Parallel-replica speedup with dephasing and correlation overhead

What is to be calculated

An ad-dimer on a surface stays in one binding state for many vibrations and then escapes to another. Parallel-replica dynamics shortens the wait by running M copies of the system in the same state until one of them escapes. Two further stages cost running time: the copies must first be made independent, and the escaped copy must then be followed until its motion has lost the memory of the event. The task is to find how much simulated time the whole procedure delivers per unit of running time.

Conventions and premises

Running time is the trajectory time that one continuously working replica integrates. All replicas integrate at the same speed, so running time is proportional to wall-clock time. Simulated time is the time credited to the physical trajectory being generated. The speedup S is the long-run ratio of simulated time to running time. A single trajectory without replicas has S = 1.

The derivation uses these premises.

(a) Each cycle has three stages: dephasing, parallel waiting and correlation.

(b) Dephasing takes a fixed running time t_d and is credited with no simulated time. At its end all M replicas are in the same state, and their remaining times to escape are independent of one another and of all earlier cycles.

(c) Each remaining time to escape is exponentially distributed with total rate k. The rate k is the same in every state visited. It is the sum of rates k_j for the separate escape paths j.

(d) Parallel waiting stops at the first escape in any replica. If it has lasted a running time τ, the simulated clock advances by Mτ.

(e) The escaped replica alone is then continued for a fixed time t_c. Any further hops in this segment are kept as part of the trajectory. Both clocks advance by t_c, and the state reached at the end starts the next cycle.

(f) Detecting an escape and copying configurations take no running time.

The times t_d and t_c are not negative, and their sum is positive.

Step 1: the time to the first escape

One replica is still in its state after a time t with probability exp(−kt). The replicas are independent, so the probability that none of the M has escaped is the product

P(τ > t) = [exp(−kt)]^M = exp(−Mkt).

The waiting time τ is therefore exponential with rate Mk. Its mean follows by integrating the survival probability:

⟨τ⟩ = ∫₀^∞ exp(−Mkt) dt = 1/(Mk).

Step 2: why the clock advances by Mτ

During parallel waiting the M replicas together integrate a trajectory time Mτ. The distribution of this sum is

P(Mτ > s) = P(τ > s/M) = exp(−ks).

This is the distribution of the escape time of one trajectory. Its mean is 1/k, independent of M.

The escape path must also be chosen with the right probability. The probability density for a given replica to escape at time t by path j is k_j exp(−kt). The other M − 1 replicas must still be waiting, which contributes a factor exp[−(M − 1)kt]. Any of the M replicas can be the first, so the density for a first escape at t by path j is

M k_j exp(−kt) exp[−(M − 1)kt] = (k_j/k) · Mk exp(−Mkt).

The second factor is the density of τ. The first is the probability of path j for a single trajectory, and it does not depend on t. Under the premises, crediting Mτ thus reproduces both the escape-time distribution and the path probabilities.

Step 3: adding up many cycles

Let τ_i be the parallel waiting time in cycle i. After N cycles the two clocks read

simulated time = M Σ τ_i + N t_c,
running time = Σ τ_i + N(t_d + t_c).

Divide both by N. The τ_i are independent and identically distributed with a finite mean, so by the strong law of large numbers (1/N) Σ τ_i tends to 1/(Mk) with probability one. The ratio of the clocks therefore tends to

S = (1/k + t_c) / (1/(Mk) + t_d + t_c).

The correlation time stands in both numerator and denominator because it is both credited and paid for. The dephasing time stands in the denominator alone because it is not credited.

Step 4: the parameter that controls the loss

Multiply numerator and denominator by Mk and define the overhead parameter

q = Mk(t_d + t_c).

This is the overhead per cycle divided by the mean parallel waiting time. The speedup becomes

S = M(1 + k t_c)/(1 + q).

The fraction of the ideal speedup M that is lost is

1 − S/M = (q − k t_c)/(1 + q).

To bound it, note that t_c ≤ t_d + t_c, hence 0 ≤ k t_c ≤ q/M. Inserting the two limits gives

(1 − 1/M) q/(1 + q) ≤ 1 − S/M ≤ q/(1 + q).

For M ≥ 2 the factor 1 − 1/M is at least 1/2. The upper bound shows that the loss tends to zero when q does. The lower bound shows the converse: a loss tending to zero forces q to zero. So, for two or more replicas, S approaches M if and only if

Mk(t_d + t_c) ≪ 1.

It is not enough that the overhead is short compared with the single-trajectory waiting time 1/k. It must be short compared with 1/(Mk), which shrinks as replicas are added.

Step 5: ceiling, break-even and choice of M

With k, t_d and t_c fixed, letting M grow without bound removes the term 1/(Mk) and leaves the ceiling

S_∞ = (1/k + t_c)/(t_d + t_c).

Dividing S by S_∞ gives S = S_∞ q/(1 + q). The speedup rises with M, and at q = 1 it has reached half the ceiling.

The procedure beats a single trajectory when S > 1, that is, when 1/k + t_c > 1/(Mk) + t_d + t_c. The correlation time cancels, and the condition becomes

t_d < (1 − 1/M)/k.

A planner may instead require S/M ≥ η, with a chosen efficiency η between 0 and 1. Since S/M = (1 + k t_c)/[1 + Mk(t_d + t_c)] falls as M rises, solving for M gives an upper limit:

M ≤ M_η = [(1 + k t_c)/η − 1] / [k(t_d + t_c)].

Step 6: how to average a run log

The speedup is the ratio of summed times. The average of the ratios of individual cycles is a different quantity. For one cycle the ratio is

g(τ) = (Mτ + t_c)/(τ + t_d + t_c) = M − [M(t_d + t_c) − t_c]/(τ + t_d + t_c).

For M ≥ 2 the square bracket is positive, so g is a strictly concave function of τ. Jensen's inequality then gives ⟨g(τ)⟩ < g(⟨τ⟩), and g(⟨τ⟩) = S. Averaging the cycle ratios therefore underestimates the speedup.

The size of the error follows from the substitution u = Mkτ, where u is exponential with unit rate:

⟨g⟩ = M [1 − (q − k t_c) ∫₀^∞ exp(−u)/(u + q) du].

With v = u + q the integral becomes exp(q) E₁(q), where E₁(q) = ∫_q^∞ exp(−v)/v dv. Hence

⟨g⟩ = M [1 − (q − k t_c) exp(q) E₁(q)].

Numerical illustration: a model Si ad-dimer on Si(001)

Take a temperature T = 600 K and M = 64 replicas. The escape rate is modelled by the Arrhenius law k = ν exp[−E/(k_B T)], where k_B is the Boltzmann constant. The total prefactor ν = 10¹³ s⁻¹ and the activation energy E = 0.7 eV are assumed, as are the dephasing time t_d = 50 ps and the correlation time t_c = 20 ps. The results below belong to this model.

The rate is k = 1.32 × 10⁷ s⁻¹. The mean waiting time of a single trajectory is 1/k = 75.8 ns, and the mean parallel waiting time is 1/(Mk) = 1.185 ns.

One average cycle then consists of

simulated time: 1/k + t_c = 75.83 ns,
running time: 1/(Mk) + t_d + t_c = 1.255 ns.

Their ratio is the speedup:

S = 60.4.

The overhead parameter is q = 0.0591, and the lost fraction of the ideal speedup is 1 − S/M = 0.0555. This lies between the bounds of Step 4, which are 0.0549 and 0.0558.

The ceiling for unlimited replicas is S_∞ = 1080. Break-even with a single trajectory would be reached at a dephasing time of 74.6 ns. For a required efficiency η = 0.9, the largest whole number of replicas is 120, so the chosen number meets the requirement.

Step 5 is illustrated by plotting the speedup S against the number of replicas M, with T = 600 K, t_d = 50 ps, t_c = 20 ps and the assumed ν and E held fixed. The speedup follows the ideal line S = M while q is small, then bends away from it and levels off towards the ceiling S_∞. At q = 1, reached at M ≈ 1080, it is half the ceiling.

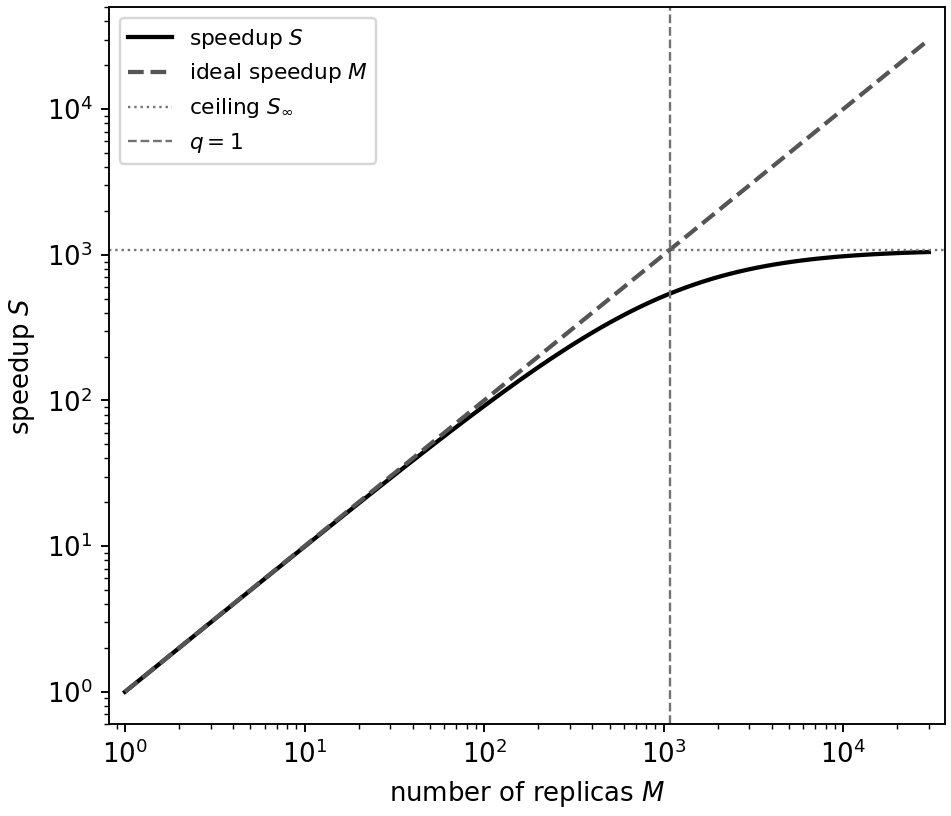

Averaging the ratios of individual cycles would give 54.8 in place of S = 60.4. The run log should therefore be evaluated by summing simulated times and running times separately, then dividing the sums.